# Etch rate against scallop depth at fixed switching dead time

A time-multiplexed deep silicon etch repeats three steps: a passivating film is deposited, the film is broken through at the floor of the feature, and the exposed silicon is etched. Each cycle leaves one scallop in the sidewall. If the scallop depth is proportional to the depth etched per cycle, a smoother wall needs more cycles, and each added cycle costs one more dead time for switching the gases.

## 1. Premises and the average rate

The scallop depth $h$ is the lateral distance from a crest of the sidewall to the deepest point of the adjacent scallop. The model has four premises.

1. Silicon is removed at a constant vertical rate $E$ during the etch step, of duration $t_e$, and during no other part of the cycle. The depth per cycle is $p = E t_e$.
2. The scallop depth is $h = c\,p$, with a constant $c > 0$.
3. Deposition and breakthrough together take a time $b\,t_e$, with a constant $b \ge 0$.
4. Each cycle loses a fixed dead time $t_0$, summed over all its gas changes, during which none of the three steps advances.

The results hold under these premises for a whole number of cycles; Section 7 lets $E$ vary with depth. The five parameters $h$, $E$, $t_0$, $b$ and $c$ are treated as independent. When one is varied, the other four are held, and the etch step is set to $t_e = h/(cE)$.

The cycle lasts $T = (1+b)t_e + t_0$, and the average rate is $R = p/T$. Substituting $p = h/c$ and $t_e = h/(cE)$ gives

$$R = \frac{E\,h}{(1+b)\,h + c\,E\,t_0}. \tag{1}$$

Its reciprocal, the time per unit depth, is a sum of two terms:

$$\frac{1}{R} = \frac{1}{R_\infty} + \frac{1}{R_s}, \qquad R_\infty = \frac{E}{1+b}, \qquad R_s = \frac{h}{c\,t_0}. \tag{2}$$

The **etch limit** $R_\infty$ is the rate with no dead time. The **switching limit** $R_s$ is the rate of advancing one depth $p$ per dead time. Both terms are positive, so $R$ lies below the smaller limit and is at least half of it.

## 2. Dimensional analysis

The six quantities $R$, $h$, $E$, $t_0$, $b$ and $c$ involve two dimensions, length and time. By the Buckingham theorem they form four dimensionless groups, and any relation among them can be written

$$\frac{R}{E} = \Phi\!\left(\frac{h}{E t_0},\, b,\, c\right).$$

Two scaling laws follow before $\Phi$ is known. Multiplying $h$ and $t_0$ by the same factor leaves $R$ unchanged. Multiplying $h$ and $E$ by the same factor multiplies $R$ by that factor.

Equation (1) reduces the three arguments to a single variable, the ratio of active time to dead time in a cycle:

$$x = \frac{(1+b)\,t_e}{t_0} = \frac{R_s}{R_\infty} = \frac{h}{h_*}, \qquad h_* = \frac{c\,E\,t_0}{1+b}. \tag{3}$$

In this variable the rate and the dead fraction $f = t_0/T$ of the cycle are

$$\frac{R}{R_\infty} = \frac{x}{1+x}, \qquad f = \frac{1}{1+x}. \tag{4}$$

All recipes that obey the premises therefore fall on one curve when $R/R_\infty$ is plotted against $h/h_*$.

## 3. The two regimes and their crossover

**Smooth walls, $x < 1$.** Write Eq. (4) as $R = R_s/(1+x)$ and expand the geometric series:

$$R = \frac{h}{c\,t_0}\left(1 - x + x^2 - \dots\right). \tag{5}$$

As $h \to 0$ the rate goes to zero in proportion to $h$. The leading term contains neither $E$ nor $b$, because the cycle time tends to $t_0$ while the depth per cycle is fixed at $h/c$. This is the switching-limited regime.

**Rough walls, $x > 1$.** Write Eq. (4) as $R = R_\infty/(1+1/x)$ and expand in $1/x$:

$$R = \frac{E}{1+b}\left(1 - \frac{1}{x} + \frac{1}{x^2} - \dots\right). \tag{6}$$

The leading term contains none of $h$, $c$ and $t_0$, and the shortfall from it decays as $1/h$. This is the etch-limited regime.

**Errors of the truncated series.** Both expansions have the form $R = A/(1+u)$, where $A$ is the leading term and $u$ is $x$ or $1/x$. Hence

$$\frac{A}{R} = 1+u, \qquad \frac{A\,(1-u)}{R} = 1-u^2. \tag{7}$$

The leading term is too high by the fraction $u$, and the two-term form is too low by the fraction $u^2$, so the two bracket the rate. For a tolerance $\varepsilon < 1$, the proportional law serves for $h \le \varepsilon h_*$ and the plateau for $h \ge h_*/\varepsilon$. Between them lies a range of scallop depths that spans a factor $1/\varepsilon^2$.

**Crossover.** The two asymptotes meet at $x = 1$, where

$$h = h_*, \qquad R = \frac{R_\infty}{2}, \qquad t_e = \frac{t_0}{1+b}, \qquad T = 2t_0.$$

The switching-limited regime thus requires an etch step shorter than $t_0/(1+b)$. If a controller has a shortest etch step $t_{\min}$, then $h \ge cE\,t_{\min}$ and $x \ge (1+b)t_{\min}/t_0$. With $t_{\min} \ge t_0$, such a controller cannot enter that regime.

## 4. Each parameter in turn

The parameters $E$, $t_0$ and $c$ stand in the denominator of $x$. Each has a crossover value, marked by an asterisk, at which $x = 1$:

$$x = \frac{h}{h_*} = \frac{E_*}{E} = \frac{t_*}{t_0} = \frac{c_*}{c}.$$

Inserting these ratios into Eqs. (5) and (6) gives the first four rows of the table below. The parameter $b$ enters through $1+b$ and needs its own expansion. Dividing the numerator and denominator of Eq. (1) by $h$ gives

$$R = \frac{E}{b + b_*}, \qquad b_* = 1 + \frac{cE\,t_0}{h} = 1 + \frac{t_0}{t_e}, \tag{8}$$

and expanding in $b/b_*$ or $b_*/b$ gives the last row. Equation (7) applies to every entry, with $u$ the ratio inside the bracket.

| Parameter | Crossover | $R$ well below crossover | $R$ well above crossover |
|---|---|---|---|
| $h$ | $h_* = cEt_0/(1+b)$ | $R_s\,(1 - h/h_*)$ | $R_\infty(1 - h_*/h)$ |
| $E$ | $E_* = (1+b)h/(ct_0)$ | $R_\infty(1 - E/E_*)$ | $R_s\,(1 - E_*/E)$ |
| $t_0$ | $t_* = (1+b)h/(cE)$ | $R_\infty(1 - t_0/t_*)$ | $R_s\,(1 - t_*/t_0)$ |
| $c$ | $c_* = (1+b)h/(Et_0)$ | $R_\infty(1 - c/c_*)$ | $R_s\,(1 - c_*/c)$ |
| $b$ | $b_* = 1 + cEt_0/h$ | $(E/b_*)(1 - b/b_*)$ | $(E/b)(1 - b_*/b)$ |

At fixed scallop depth, raising $E$ shortens the etch step and leaves the number of cycles unchanged, so the rate saturates at $R_s$. The parameters $c$ and $t_0$ enter Eq. (1) as a product: halving the scallop depth per unit of etched depth gains as much as halving the dead time.

At $b = b_*$, deposition and breakthrough take as long as the etch step and the dead time together, and the rate is half its value at $b = 0$. This crossover differs from the condition $x = 1$, which lies at $b = b_* - 2$ and can be met when $b_* \ge 2$.

## 5. Which parameter to change

Define the sensitivity to a parameter $q$ as $S_q = \partial \ln R/\partial \ln q$. Differentiating Eq. (1) gives

$$S_h = f, \qquad S_{t_0} = S_c = -f, \qquad S_E = 1-f, \qquad S_b = -(1-f)\,\frac{b}{1+b}. \tag{9}$$

The dead fraction is therefore the slope of the rate against scallop depth on logarithmic axes. The sums $S_h + S_{t_0} = 0$ and $S_h + S_E = 1$ are the two scaling laws of Section 2 in differential form.

For finite changes, measure time in units of the original $t_0$, so that the cycle consists of an active part $x$ and a dead part 1. Multiplying $E$ by $k > 1$ divides the active part by $k$, and dividing $t_0$ by $k$ does the same to the dead part. The depth per cycle stays fixed, so the rate is multiplied by

$$G_E = \frac{1+x}{1+x/k}, \qquad G_t = \frac{1+x}{x+1/k}. \tag{10}$$

The first denominator exceeds the second by $(1-x)(1-1/k)$. For any $k > 1$, faster switching therefore gains more when $x < 1$, and faster etching gains more when $x > 1$. As $k \to \infty$ the gains approach $1+x$ for $G_E$ and $1+1/x$ for $G_t$. By Eq. (8), reducing $b$ to zero gains the factor $1 + b/b_*$.

To reach a target rate $R_T < R_\infty$, solve Eq. (2) for the scallop depth or for the dead time:

$$h \ge \frac{c\,t_0\,R_T}{1 - R_T/R_\infty}, \qquad\text{equivalently}\qquad t_0 \le \frac{h}{c}\left(\frac{1}{R_T} - \frac{1}{R_\infty}\right). \tag{11}$$

The smallest scallop compatible with the target is proportional to the dead time, and it diverges as $R_T$ approaches $R_\infty$.

## 6. Numbers for mass-flow switching

Take conventional mass-flow switching with a dead time of $t_0$ = 1 s per cycle. The other parameters are assumed values of a model process: $E$ = 15 µm/min, $b$ = 0.5 and $c$ = 0.2. All numbers below belong to this model.

The etch limit is $R_\infty$ = 10 µm/min. The crossover lies at $h_*$ = 33.3 nm, with an etch step of 0.667 s.

A feature of depth $D$ needs $N = cD/h$ cycles and a total time

$$\tau = \frac{D}{R} = \frac{(1+b)D}{E} + \frac{cD\,t_0}{h}. \tag{12}$$

For $D$ = 100 µm, the first term is 10 min at every scallop depth. The second term, $N t_0$, accounts for all the variation of $\tau$ in the table.

| $h$ (nm) | $x$ | $t_e$ (s) | $f$ (%) | $R$ (µm/min) | $N$ | $\tau$ (min) |
|---|---|---|---|---|---|---|
| 5 | 0.150 | 0.100 | 87.0 | 1.30 | 4000 | 76.7 |
| 20 | 0.600 | 0.400 | 62.5 | 3.75 | 1000 | 26.7 |
| 50 | 1.50 | 1 | 40 | 6 | 400 | 16.7 |
| 200 | 6 | 4 | 14.3 | 8.57 | 100 | 11.7 |
| 500 | 15 | 10 | 6.25 | 9.38 | 40 | 10.7 |

In the first row, the proportional law gives 1.500 µm/min and the two-term form gives 1.275 µm/min. They bracket the full result of 1.304 µm/min. In the last row, the two-term form of Eq. (6) gives 9.333 µm/min against the full 9.375 µm/min.

With a tolerance $\varepsilon$ = 0.1, the proportional law holds up to $h$ = 3.33 nm, which requires an etch step of at most 0.0667 s. The plateau holds from 333 nm upward. The first four rows lie between these bounds, where neither leading term meets the tolerance.

Equation (2) combines the switching limit and the etch limit into one rate, and the figure plots all three against scallop depth for $t_0$ = 1 s, $E$ = 15 µm/min, $b$ = 0.5 and $c$ = 0.2. The full rate lies below both limits, following $R_s$ in proportion to $h$ for smooth walls and levelling off toward $R_\infty$ = 10 µm/min for rough ones. The limits cross at $h_*$ = 33.3 nm, where the rate is half of either, 5 µm/min.

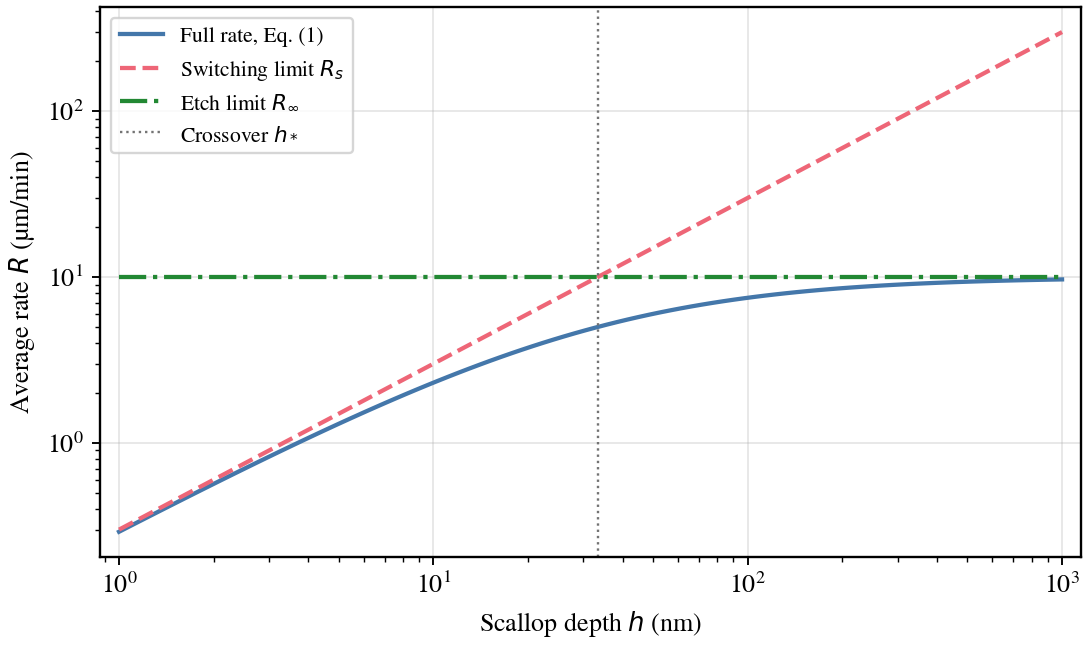

The next table compares a smooth recipe below the crossover with a rough recipe above it.

| Quantity | $h$ = 20 nm | $h$ = 200 nm |
|---|---|---|
| $E_*$ (µm/min) | 9 | 90 |
| $t_*$ (s) | 0.600 | 6 |
| $c_*$ | 0.120 | 1.20 |
| $b_*$ | 3.50 | 1.25 |
| Gain from doubling $E$ | 1.23 | 1.75 |
| Gain from halving $t_0$ | 1.45 | 1.08 |
| Gain from reducing $b$ to zero | 1.14 | 1.40 |

Of these three changes, halving the dead time gains most for the smooth recipe, and doubling the etch rate gains most for the rough one.

Now set a target of $R_T$ = 8 µm/min. At the given dead time, Eq. (11) requires scallops at least 133 nm deep. For scallops of 20 nm the switching limit is 6 µm/min, which is below the target, so no change of $E$ or $b$ can meet both specifications. With the other parameters held, both are met when the dead time is cut to 0.150 s or less.

## 7. An etch rate that falls with depth

Replace the constant rate of premise 1 by the assumed law $E(z) = E_0/(1+z/L)$, where $z$ is the depth of the floor and $L$ the depth at which the rate has halved. Keep $b$ and $c$ constant, and lengthen successive etch steps so that $p$ and $h$ stay fixed. The number of cycles is still $cD/h$, and the etch steps add up to $\int_0^D dz/E(z)$. Therefore

$$\tau = \frac{(1+b)D}{E_0}\left(1 + \frac{D}{2L}\right) + \frac{cD\,t_0}{h}. \tag{13}$$

Comparison with Eq. (12) shows that Eq. (1) still gives the average rate $D/\tau$, with $E$ replaced by the harmonic mean over depth, $E_0/(1+D/2L)$.

Let $R_0$ and $x_0$ be the values of $R$ and $x$ for $E = E_0$. Equation (13) then becomes

$$\tau = \frac{D}{R_0}\left(1 + \frac{D}{D_*}\right), \qquad D_* = 2L\left(1 + \frac{1}{x_0}\right). \tag{14}$$

For $D \ll D_*$ the time is linear in depth, with relative correction $D/D_*$. For $D \gg D_*$ it is quadratic, with relative correction $D_*/D$. The local ratio of active to dead time grows as $x(z) = x_0(1+z/L)$. A recipe that starts switching-limited thus becomes etch-limited at the depth $z_* = L(1/x_0 - 1)$.

Take $E_0$ = 15 µm/min and an assumed $L$ = 100 µm. The smooth recipe has $D_*$ = 533 µm and needs 31.7 min for the 100 µm feature. The rough recipe has $D_*$ = 233 µm and needs 16.7 min. The smooth recipe crosses over at $z_*$ = 66.7 µm, before the feature is finished. Its cycles at shallower depths gain more from faster switching, and its deeper cycles gain more from faster etching by the same factor.